# Can a refractive index tell where a gap comes from?

An absorption spectrum gives a material's optical gap $E_g$. The refractive index, taken with light far below the gap but too fast for the atoms to follow, gives the susceptibility $\alpha$: how readily the electrons shift in a field. I propose to calculate how the two together could reveal what opens the gap.

The test object is a model chain of independent electrons, with one electron and two sites per cell of length $a$. Its gap can come from unequal site energies $\pm\Delta$, or from unequal hoppings $t_1$ and $t_2$, the strengths of the alternating bonds.

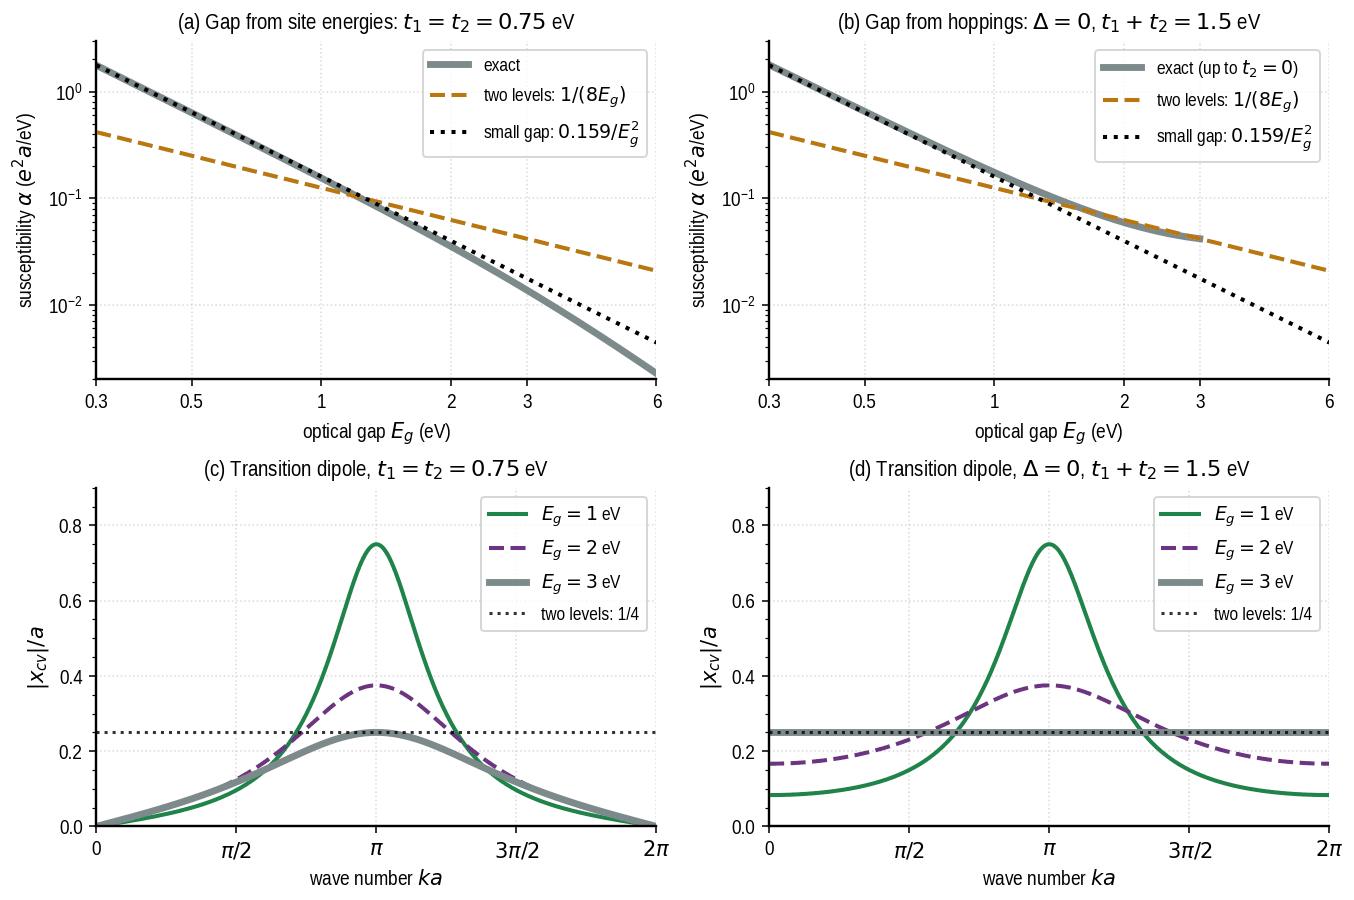

## Where to work

Compare the grey curves in (a) and (b). At 0.5 eV both lie on the same dotted line, so $\alpha$ adds almost nothing to what the gap already says. At 3 eV they are well apart. Read both values there: the factor between them is the entire range available to the method, so this is the gap to choose.

The thick grey curves in (c) and (d) show why they separate. They give the transition dipole $x_{cv}$, the length that measures how strongly a field mixes the filled band with the empty one. Averaged over wave number $k$,

$$\alpha=\frac{2e^2}{a}\left\langle\frac{|x_{cv}|^2}{\delta E}\right\rangle,$$

where $\delta E$ is the energy between the bands. In (d) the chain has broken into separate pairs, so $\delta E$ is 3 eV at every $k$ and $\alpha=2\times(1/4)^2/3\approx0.042\ e^2a/\mathrm{eV}$, where the grey curve in (b) ends. In (c) the dipole matches this only at one wave number. Everywhere else it is smaller and $\delta E$ is larger, and both lower $\alpha$.

## The calculation

Hold $E_g=3$ eV and $t_1+t_2=1.5$ eV. Let $z$ be the share of site energies in the squared gap, and raise it from 0 to 1 in steps of 0.25:

$$\Delta=1.5\sqrt z\ \mathrm{eV},\qquad t_1-t_2=1.5\sqrt{1-z}\ \mathrm{eV}.$$

For these chains the average becomes

$$\alpha=\frac{1}{24}\left\langle\frac{1-z^2C}{(1+zC)^{5/2}}\right\rangle\frac{e^2a}{\mathrm{eV}},\qquad C=\cos^2\frac{ka}{2}.$$

As $z$ grows, the numerator falls and the denominator rises wherever $C>0$. So $\alpha$ must fall steadily, and each value belongs to just one $z$. The five points will form a calibration curve from the grey value in (b) to the one in (a). Its slope will show how precisely $\alpha$ must be known to fix $z$.

For a real chain with a filled band, double every $\alpha$ on the curve: each state then holds two electrons, of opposite spin. The index $n$, for light polarized along parallel chains, supplies the measured value,

$$\alpha=\frac{\varepsilon_0(n^2-1)}{N},$$

where $\varepsilon_0$ is the electric constant and $N$ the number of chains per unit cross-section. X-ray diffraction can give $N$ and $a$. The comparison also needs an independent value for $t_1+t_2$, and corrections for the material's other electrons and for the fields that polarized neighbours exert on one another.